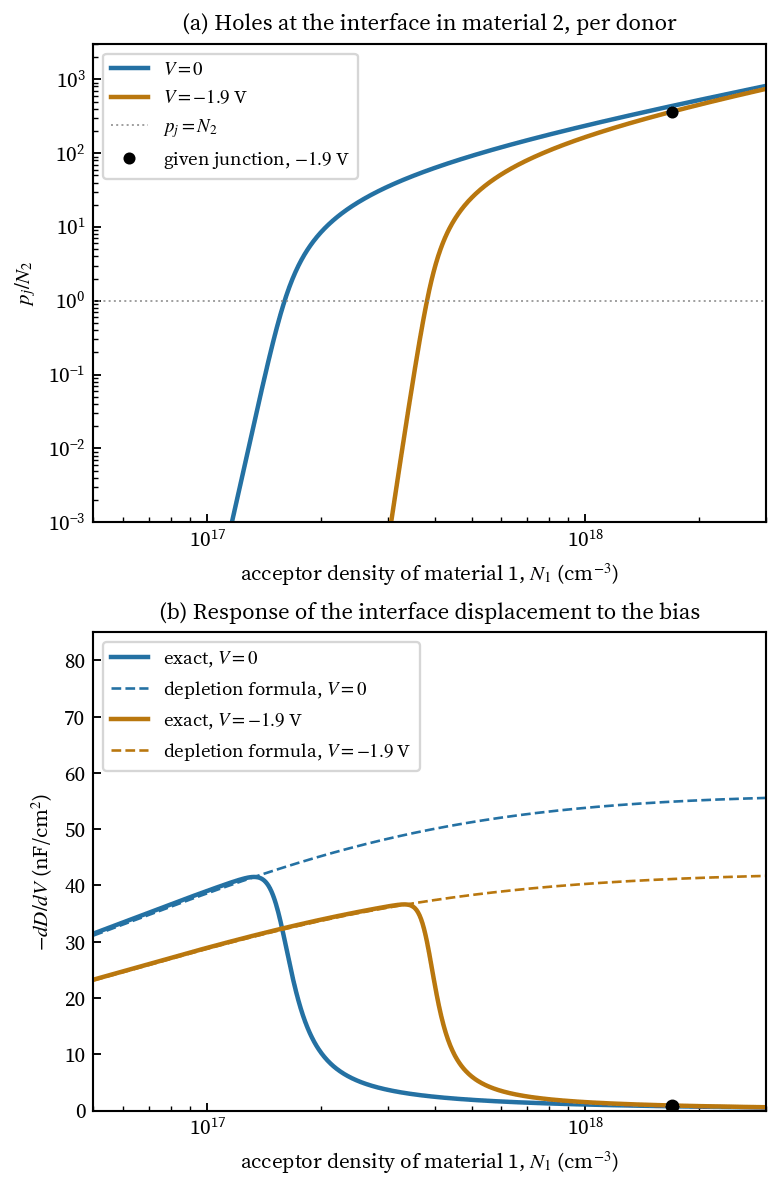

**Exercise**

You want to find the band offsets of a p-n heterojunction from a straight line of $1/C^2$ against bias $V$. This requires the depletion formula to hold at every bias used. Your sample has an acceptor density $N_1 = 2.5\times10^{17}$ cm⁻³ in material 1, and the source covers 0 to −1.9 V.

Which part of this range do you use?

The curves come from a one-dimensional Poisson model with flat quasi-Fermi levels. Gaps and permittivities resemble those of CdS (material 1, p-type) and CdTe (material 2, n-type); the doping types are chosen for the exercise. Material 2 has $N_2 = 1.1\times10^{17}$ cm⁻³ donors, and its valence-band edge lies 1.04 eV above that of material 1. The relative permittivities are $\varepsilon_1 = 8.99$ and $\varepsilon_2 = 10.1$. $D$ is the displacement at the interface and $p_j$ the hole density there in material 2. The black points mark another, more heavily doped junction.

**Solution**

*Find the limits at the two drawn biases.* In panel (b), each solid curve follows its dashed partner up to a maximum, then collapses. The maxima lie near $N_1 = 1.3\times10^{17}$ cm⁻³ (blue) and $3.3\times10^{17}$ cm⁻³ (orange). Our sample lies between them: it fails at 0 V and works at −1.9 V. The usable part is therefore the strongly biased end.

*Find the cause.* Follow both curves in panel (a) through the dotted line. Beyond it, holes at the interface outnumber the donors. This inversion layer screens $D$ from the bias, and $-dD/dV$ is then no longer the terminal capacitance.

The holes come from material 1. They gain 1.04 eV by crossing, but the band bending $\psi_1$ in material 1 works against them. Reverse bias increases $\psi_1$ and so empties the layer.

*Interpolate in bias.* In depletion, the total bending $\Phi$ is shared so that

$$N_1 \approx \frac{\varepsilon_2 N_2}{\varepsilon_1}\left(\frac{\Phi}{\psi_1}-1\right).$$

At the onset of inversion $\psi_1$ stays close to 1.04 V, while $\Phi$ grows volt for volt with reverse bias. The limiting $N_1$ should thus rise almost linearly, by about

$$\frac{10.1\times1.1\times10^{17}}{8.99\times1.04}\approx1.2\times10^{17}\ \text{cm}^{-3}\ \text{per volt}.$$

The spacing of the two crossings with the dotted line, divided by 1.9 V, confirms this slope.

For the measurement, interpolate between the maxima, where holes are still scarce:

$$V \approx -1.9\ \text{V}\times\frac{2.5-1.3}{3.3-1.3}\approx-1.1\ \text{V}.$$

**Choice:** sweep from about −1.2 V to −1.9 V, which leaves a small margin for reading the maxima. Extrapolate the line to $1/C^2=0$ from these points alone, leaving out the data nearer 0 V.

The run behind this took 0.23 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
